Gaussian passband and adjacent-channel crosstalk of an imaging demultiplexer

An arrayed-waveguide grating forms an image of its input guide on a row of output guides, and the image moves along the row as the frequency changes. The passband and the crosstalk follow from three things: the shape of the image, its rate of motion, and the power that a guide collects from a displaced image.

1. Premises

Light passes through an input guide, a first slab, an array of guides and a second slab, and then enters the output guides. We assume the following.

(a) The light has one polarization, frequency ν and vacuum wavelength λ = c/ν, where c is the speed of light. It is described by a scalar field with time factor exp(−2πiνt). There are no reflections. The profile normal to the wafer is the same in all sections and drops out, so power is the integral of the squared modulus of the field over the lateral coordinate.

(b) The input and output guides are single-mode. Measured from the centre of the guide, each has the mode field

u(x) = [2/(πw²)]^(1/4) exp(−x²/w²).   (1)

The field radius w is the distance at which the field falls to 1/e, and the intensity to 1/e², of its peak.

(c) The two slabs are identical, with effective index n_s and propagation constant β = 2πn_s/λ. Each is bounded by two arcs of radius R, and each arc has its centre of curvature at the midpoint of the other. Propagation is paraxial. The input guide sits at the midpoint of its arc.

(d) Array guide j meets each slab at the lateral position s = jd and has length L₀ + jΔL and effective index n_c. The guides have equal losses, have no phase errors and exchange no power. Each samples the field at its own centre and radiates uniformly over the part of the output arc in use. The array takes in the whole illuminated width, so j runs over all integers.

(e) Output guide k is centred at x = kD, where D is the output pitch and x increases toward the side of the longer array guides. Each output guide is excited as if the others were absent, and they exchange no power afterwards.

(f) Over the band considered, w is constant, and so is the fraction T₀ of the input power carried by the image in use. The image position is taken to first order in the frequency offset.

Integrals run over the whole real line. A power ratio in decibels is 10 log₁₀ of that ratio. We shall use the Gaussian integral, for a > 0 and real κ,

∫ exp(−x²/a²) exp(−iκx) dx = a√π exp(−κ²a²/4).   (2)

With κ = 0 and a = w/√2 it gives ∫ u² dx = 1, so the mode (1) carries unit power.

2. The field that reaches the array

Predict: if the input mode is made narrower, does it illuminate more array guides or fewer?

Take a point at lateral position x on the input arc and a point at s on the array arc. To second order their axial coordinates are x²/(2R) and R − s²/(2R). Their distance r therefore obeys

r² = (s − x)² + [R − (s² + x²)/(2R)]² ≈ R² − 2xs,

because the terms s² + x² cancel. Hence r ≈ R − xs/R. In the paraxial diffraction integral each source point contributes with the phase factor exp(iβr). Dropping the common factor exp(iβR), we find that the field on the array arc is a Fourier transform:

U(s) ∝ ∫ u(x) exp(−iβxs/R) dx.

Equation (2), with a = w and κ = βs/R, gives

U(s) ∝ exp(−s²/W²),   W = 2R/(βw) = λR/(πn_s w).   (3)

The illuminated radius W is inversely proportional to w, so a narrower mode illuminates more guides.

3. The image

Predict: the array keeps a set of discrete samples of U. Does sampling broaden the image, or does it do something else?

By premise (d), guide j starts with an amplitude proportional to exp(−j²d²/W²). Apart from a phase common to all guides, it adds the phase jφ, where

φ = 2πn_c ΔL/λ.

The second slab adds the phase −βxjd/R on the way to the output point x. Summing over the guides gives the output field

E(x) ∝ Σ_j exp(−j²d²/W²) exp(ijθ),   θ = φ − βdx/R.   (4)

For a smooth, rapidly decaying function f, the Poisson summation formula states that Σ_j f(j) = Σ_m ∫ f(z) exp(−2πimz) dz, with m running over all integers. Choose f(z) = exp(−z²d²/W²) exp(iθz). Each integral is then (2) with a = W/d and κ = 2πm − θ, so

E(x) ∝ Σ_m exp[−W²(θ − 2πm)²/(4d²)].

Let ξ_m be the position at which θ = 2πm. Then θ − 2πm = −(βd/R)(x − ξ_m), and the exponent becomes −[Wβ/(2R)]²(x − ξ_m)². By (3), Wβ/(2R) = 1/w. Therefore

E(x) ∝ Σ_m exp[−(x − ξ_m)²/w²],   (5)

ξ_m = R(φ − 2πm)/(βd) = R(n_c ΔL − mλ)/(n_s d).   (6)

Sampling does not broaden the image. It produces a row of copies, one for each diffraction order m, and each copy has the field radius w of the input mode. By (6), neighbouring copies are separated by

P = λR/(n_s d).   (7)

4. The spatial dispersion

Choose one order m and a centre wavelength λ₀ = c/ν₀ at which its image lies at x = 0. By (6) this requires

n_c ΔL = mλ₀.   (8)

From here on, write ξ for the position of this image.

Predict: both n_c and n_s depend on wavelength. Which of the two derivatives affects the rate at which the image moves at λ₀?

Differentiate (6). The derivative of 1/n_s multiplies the bracket n_c ΔL − mλ, which vanishes at λ₀, so it drops out. What remains is

dξ/dλ = R(ΔL dn_c/dλ − m)/(n_s d).

Insert m = n_c ΔL/λ₀ from (8), and introduce the group index of the array guides, n_g = n_c − λ dn_c/dλ. With all indices taken at λ₀,

dξ/dλ = −R n_g ΔL/(n_s d λ₀).

Since dλ/dν = −λ₀/ν₀ at the centre, the spatial dispersion, defined as the image displacement per unit frequency, is

S = dξ/dν = R n_g ΔL/(n_s d ν₀).   (9)

The dispersion of the array guides enters through n_g, which we take to be positive. By premise (f), ξ = S(ν − ν₀). The image is centred on output k at the frequency ν_k = ν₀ + kΔν, where the channel spacing is

Δν = D/S.   (10)

At any other frequency it is displaced from the centre of that guide by

δ = ξ − kD = S(ν − ν_k).   (11)

A frequency step P/S moves the next order into the place of the chosen one. By (7) and (9) this step, the free spectral range, is c/(n_g ΔL).

5. The power collected by one output guide

Predict: is the collected power proportional to exp(−2δ²/w²), to exp(−δ²/w²), or to exp(−δ²/(2w²))?

Measure y = x − kD from the centre of the output guide. By (5) and premise (f), the image is √T₀ u(y − δ), up to a constant phase. Expand it in the guided mode and the radiation modes of the output guide. These modes are mutually orthogonal, so the amplitude of the guided mode is the projection √T₀ A, where

A = ∫ u(y) u(y − δ) dy = √(2/π) (1/w) ∫ exp[−(y² + (y − δ)²)/w²] dy.

Complete the square:

y² + (y − δ)² = 2(y − δ/2)² + δ²/2.

The second term does not contain y and comes out of the integral as the factor exp(−δ²/(2w²)). By (2), the remaining integral equals w√(π/2), which cancels the prefactor. Thus

A = exp(−δ²/(2w²)).   (12)

The transmission T, the fraction of the input power that enters the guide, is T₀A²:

T/T₀ = exp(−δ²/w²).   (13)

The second candidate is right. The first is the intensity profile of the image, and the third is the amplitude overlap.

We have kept a single order of (5). For |δ| < P/2 the nearest other order lies at the distance P − |δ| from the guide. By (12), the ratio of its overlap to the one we kept is

exp[−((P − |δ|)² − δ²)/(2w²)] = exp[−P(P − 2|δ|)/(2w²)].

Equation (13) therefore holds under premises (a) to (f) together with the condition

P(P − 2|δ|)/(2w²) ≫ 1.   (14)

6. The passband

Predict: with D and Δν held fixed, what does doubling w do to the width of the passband?

Substituting (11) into (13) gives a Gaussian passband, with peak transmission T₀ at the channel frequency:

T(ν)/T₀ = exp[−S²(ν − ν_k)²/w²].   (15)

The transmission is half its peak, or 3.01 dB down, when δ²/w² = ln 2, that is, at δ = ±w√(ln 2). These two points are 2w√(ln 2) apart. Dividing by the spatial dispersion gives the full width at half maximum, called the 3 dB width:

B = 2w√(ln 2)/S = 2√(ln 2) (w/D) Δν.   (16)

The second form uses (10). Doubling w doubles B. To first order, the corresponding width in wavelength is λ₀²B/c.

7. The adjacent-channel crosstalk

Define the crosstalk X as the power reaching one neighbouring output divided by the power reaching output k, for light at the frequency ν_k.

Predict: which single ratio of lengths fixes X?

At ν_k the image is centred on guide k, so δ = 0 for that guide and |δ| = D for either neighbour. The factor T₀ cancels in the ratio, and (13) gives

X = exp(−D²/w²),   or   X in dB = −(10/ln 10)(D/w)².   (17)

This is the ideal crosstalk, meaning the value under premises (a) to (f) and condition (14) with |δ| = D. The ratio that fixes it is D/w.

Predict: can a different choice of R, d or m widen the passband at fixed channel spacing without raising X?

It cannot. Equation (16) gives D/w = 2√(ln 2) Δν/B, and inserting this in (17) yields

X = exp[−4 ln 2 (Δν/B)²].   (18)

No other design parameter remains. Solving (18) for B shows that a crosstalk no greater than a limit X₁ < 1 requires

B ≤ 2Δν √[ln 2/ln(1/X₁)].   (19)

Predict: if the source is detuned from ν_k by ε toward a neighbouring channel, does the crosstalk in decibels change linearly or quadratically with ε?

The image now lies Sε from its own guide and D − Sε from the neighbour. By (13), the ratio of the two powers is

X(ε) = exp[−((D − Sε)² − (Sε)²)/w²] = exp[−(D²/w²)(1 − 2ε/Δν)].   (20)

The quadratic terms cancel, so the crosstalk in decibels changes linearly. It reaches 0 dB at ε = Δν/2, where the two guides receive equal powers.

8. Illustration: a silica-on-silicon array with 100 GHz spacing

Take a centre frequency ν₀ = 193.1 THz, so that λ₀ = 1552.5 nm, and a channel spacing Δν = 100 GHz. We model silica guides on a silicon substrate, with the field confined to the glass. The assumed indices are n_c = 1.45, n_s = 1.46 and n_g = 1.48. The assumed geometry has w = 5 µm, D = 16 µm, d = 15 µm and order m = 60. All the results below belong to this model.

Equation (8) gives the length step ΔL = 64.2 µm, and the free spectral range is 3.15 THz. Equation (10) calls for a spatial dispersion S = 0.160 µm/GHz, which by (9) requires a slab length R = 7.12 mm. The illuminated radius (3) is then W = 482 µm, or 32.1 array pitches. The orders (7) are P = 504 µm apart. At |δ| = D the left side of (14) is 4770, so the condition is met.

Predict: with D/w = 3.20, estimate the 3 dB width and the crosstalk before reading on.

The half-power points are 2w√(ln 2) = 8.33 µm apart on the output arc. By (16),

B = 52.0 GHz, or 0.418 nm in wavelength.

By (17),

X = 3.57 × 10⁻⁵, or −44.5 dB.

If the source is detuned by ε = 10 GHz toward a neighbour, (15) puts the wanted signal 0.44 dB below its peak, and (20) raises the crosstalk to −35.6 dB.

Finally, let the crosstalk limit for a centred source be −30 dB. At the same pitch and channel spacing, (17) allows the field radius to grow to 6.09 µm, and (19) gives a widest permitted passband of 63.4 GHz.

Compared with the assumed field radius of 5 µm, the largest permitted radius of 6.09 µm widens the passband only from 52.0 to 63.4 GHz, but raises the crosstalk from −44.5 to −30 dB. The plot shows the transmission (15) of output k and its neighbour k + 1 against the detuning ε for both radii, with D = 16 µm and Δν = 100 GHz held fixed. For each radius the crosstalk in decibels is the neighbour's curve minus that of output k, a gap that closes linearly with ε and vanishes at ε = Δν/2.

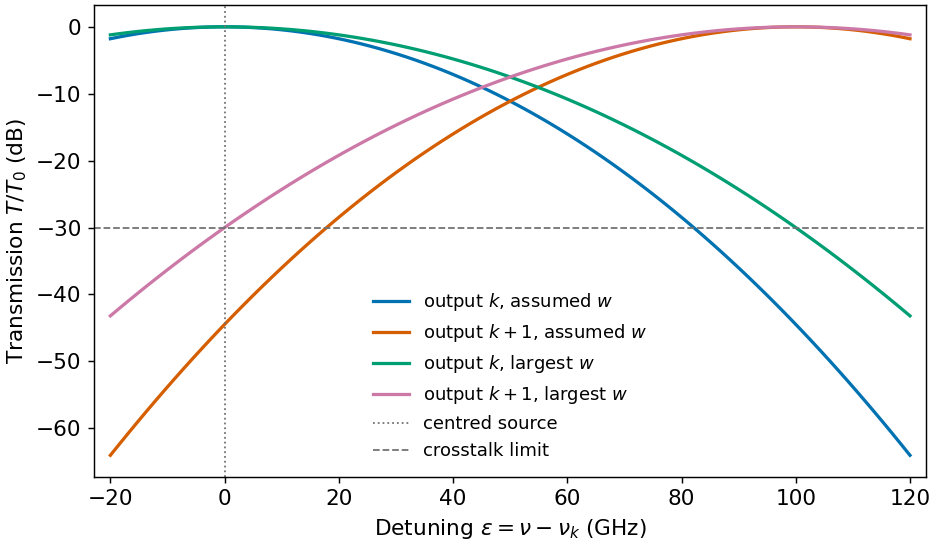

